Tetrahedral H₄: where do the two singlets touch, and why does the ground state change sign round a loop?

Question

Four hydrogen atoms, numbered 1 to 4, each hold one electron in one real orbital centred on the atom. The orbitals are treated as orthonormal and the nuclei as clamped. The 16 spin states obey the model Hamiltonian

H = Q − Σ Kᵢⱼ Pᵢⱼ (sum over the six pairs i < j),

where Pᵢⱼ exchanges the spins on atoms i and j. The spin-independent energy Q is a smooth function of the distances and is unchanged by renumbering the atoms. The effective exchange parameters Kᵢⱼ are negative, so an isolated pair has its singlet, Q + K, below its triplet, Q − K. They depend on distance as

Kᵢⱼ = −K₀ exp[−(rᵢⱼ − d)/λ],

with the assumed model values K₀ = 1.0 eV, d = 1.5 Å and λ = 0.5 Å.

I distort the regular tetrahedron of edge d, keeping opposite edges equal:

r₁₂ = r₃₄ = d − ρ cos φ
r₁₄ = r₂₃ = d − ρ cos(φ − 2π/3)
r₁₃ = r₂₄ = d − ρ cos(φ + 2π/3)

Here ρ = 0.1 Å, and φ runs from 0 to 2π.

(i) What are the singlet energies, and when are they equal?
(ii) What are the singlet gap and the ground state at φ = π/6?
(iii) How do the two surfaces behave as ρ → 0?
(iv) What happens to the ground state when it is followed continuously round the loop?

Answer

The three pairings

Four spins have six states with spin projection 0 and four with projection 1, so there are 6 − 4 = 2 independent singlets. Write a singlet bond as [ij] = (αᵢβⱼ − βᵢαⱼ)/√2, so that [ji] = −[ij]. With the spins listed in the order 1, 2, 3, 4, the three ways of pairing the atoms are

A = [12][34] = (αβαβ − αββα − βααβ + βαβα)/2
B = [14][23] = (ααββ − αβαβ − βαβα + ββαα)/2
C = [13][42] = (αββα − ααββ − ββαα + βααβ)/2

Each is normalised, any two have overlap −1/2, and A + B + C = 0. They are three unit vectors in a plane, at angles of 2π/3 to one another. In the orthonormal basis e₁ = A, e₂ = (C − B)/√3,

B = −(1/2)e₁ − (√3/2)e₂, C = −(1/2)e₁ + (√3/2)e₂.

(i) The London formula

Exchanging spins 1 and 2 sends A to −A, B to −C and C to −B. Exchanging 3 and 4 does the same. Both operations therefore reverse e₁ and leave e₂ unchanged. The renumbering 2 → 4 → 3 → 2 carries A to B and B to C, which gives the other four exchanges. Within the singlet plane,

P₁₂ = P₃₄ = 1 − 2|A⟩⟨A|
P₁₄ = P₂₃ = 1 − 2|B⟩⟨B|
P₁₃ = P₂₄ = 1 − 2|C⟩⟨C|

The six exchange parameters thus enter through three sums,

a = K₁₂ + K₃₄, b = K₁₄ + K₂₃, c = K₁₃ + K₂₄.

Inserting the components of A, B and C gives the matrix elements

⟨e₁|H|e₁⟩ = Q − X, ⟨e₂|H|e₂⟩ = Q + X, ⟨e₁|H|e₂⟩ = −Y,

X = (b + c)/2 − a, Y = (√3/2)(c − b).

The secular equation is (E − Q)² = X² + Y². Expanding the squares yields the London formula,

E± = Q ± W, W = √(X² + Y²) = √{½[(a − b)² + (b − c)² + (c − a)²]}.

The gap is 2W, and it vanishes if and only if a = b = c. The regular tetrahedron meets this condition, with a = b = c = −2K₀ = -2.00 eV.

For W > 0, define the angle θ by X = W cos θ and Y = W sin θ. Substitution in the matrix shows that the lower singlet is

Ψ = cos(θ/2) e₁ + sin(θ/2) e₂.

On the given loop Ψ is also the ground state among all 16 spin states. With opposite edges equal,

H − Q = −(a/2)(P₁₂ + P₃₄) − (b/2)(P₁₄ + P₂₃) − (c/2)(P₁₃ + P₂₄).

Each bracket has eigenvalues 2, 0 and −2, and −2 requires both of its pairs to be singlets, hence total spin 0. Since a, b and c are negative, no triplet or quintet lies below Q, whereas Ψ lies at Q − W.

(ii) Numbers at φ = π/6

The edges and the exchange sums are

r₁₂ = 1.413 Å, a = −2K₀ exp[−(r₁₂ − d)/λ] = -2.378 eV
r₁₄ = 1.500 Å, b = -2.000 eV
r₁₃ = 1.587 Å, c = -1.682 eV

Then X = 0.537 eV and Y = 0.275 eV, so W = 0.604 eV and θ = 0.474 rad. The model's gap is

2W = 1.208 eV,

and its ground state is

Ψ = 0.972 e₁ + 0.235 e₂.

Neither result depends on Q.

(iii) The cone

To first order in ρ/λ, a = −2K₀[1 + (ρ/λ) cos φ], and b and c follow with φ replaced by φ − 2π/3 and φ + 2π/3. The three cosines sum to zero, and cos(φ − 2π/3) − cos(φ + 2π/3) = √3 sin φ. Hence

X = 3K₀(ρ/λ) cos φ, Y = 3K₀(ρ/λ) sin φ.

At the regular tetrahedron, symmetry makes the six derivatives ∂Q/∂rᵢⱼ equal. The six changes of edge length sum to zero, so Q keeps its tetrahedral value Q₀ to first order, and

E± = Q₀ ± 3K₀ρ/λ + O(ρ²).

This is a double cone with slope 3K₀/λ = 6.00 eV/Å. The lower sheet falls linearly for every φ, so the regular tetrahedron is not a minimum of it. At the given ρ the first-order gap is 6K₀ρ/λ = 1.200 eV, against 1.208 eV from the full formula at φ = π/6.

(iv) The sign change

First, the loop must close for the labelled nuclei. Place atoms 1 to 4 at (0, 0, 0), (0, v, w), (u, v, 0) and (u, 0, w), where u, v and w are the positive roots of

u² = (r₁₃² + r₁₄² − r₁₂²)/2
v² = (r₁₂² + r₁₃² − r₁₄²)/2
w² = (r₁₂² + r₁₄² − r₁₃²)/2

Each right-hand side is at least (d − ρ)² − (d + ρ)²/2 = 0.68 Å², so the geometry exists for every φ. At φ = 2π each nucleus is back at its starting point with its orbital, and A, B and C are the same functions as at φ = 0.

Next, follow θ without expanding in ρ. Because K increases with distance, Y has the sign of r₁₃ − r₁₄ = √3 ρ sin φ. It is positive for 0 < φ < π and negative for π < φ < 2π. Where Y vanishes, X is positive at φ = 0 and negative at φ = π. The point (X, Y) therefore avoids the origin and circles it once, and θ grows from 0 to 2π.

At each multiple of π/3, two of a, b and c coincide. The definitions of X and Y then give θ = φ, and W is the magnitude of the difference between the two distinct values. Following Ψ continuously, with a, b, c and 2W in eV:

φ = 0: a = -2.443, b = c = -1.810, 2W = 1.266, Ψ = A
φ = π/3: a = b = -2.210, c = -1.637, 2W = 1.146, Ψ = (A − B)/√3
φ = 2π/3: b = -2.443, a = c = -1.810, 2W = 1.266, Ψ = −B
φ = π: b = c = -2.210, a = -1.637, 2W = 1.146, Ψ = (C − B)/√3
φ = 4π/3: c = -2.443, a = b = -1.810, 2W = 1.266, Ψ = C
φ = 5π/3: a = c = -2.210, b = -1.637, 2W = 1.146, Ψ = (C − A)/√3
φ = 2π: a = -2.443, b = c = -1.810, 2W = 1.266, Ψ = −A

The ground state passes through the three pairings as A → −B → C → −A. Each leg is a pericyclic exchange in which two bonds are replaced by the other two of a four-membered ring. Since Ψ contains the half-angle θ/2, it returns with the opposite sign, a phase of π.

Comparing the two components of Ψ, cos(θ/2) along e₁ = A and sin(θ/2) along e₂, shows how the sign reverses without any jump. They are plotted round the loop from the full X and Y at ρ = 0.1 Å and λ = 0.5 Å, with the points where Ψ = −B and Ψ = C marked. The e₂ component rises to 1 at φ = π and returns to zero, while the e₁ component falls smoothly from 1 to −1, although the geometry at φ = 2π is the same as at φ = 0.

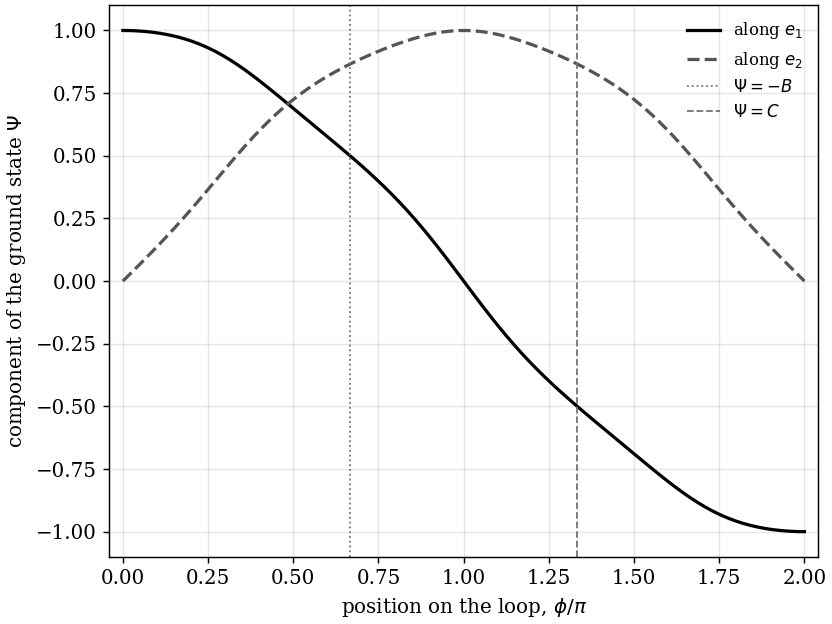

No choice of signs for the pairings removes this. The product ⟨A|B⟩⟨B|C⟩⟨C|A⟩ = −1/8 contains each pairing twice, so its sign is independent of that choice, and the three overlaps cannot all be made positive.

The sign change also forces a degeneracy inside the loop. If the loop could be shrunk to a point with W > 0 throughout, the number of turns of (X, Y) about the origin would be an integer varying continuously, and so would stay at 1. A loop shrunk to a point makes no turns, which is a contradiction. Every disc of geometries bounded by the loop therefore contains a point with a = b = c. In the disc obtained by reducing ρ to zero, that point is the regular tetrahedron, the apex of the cone.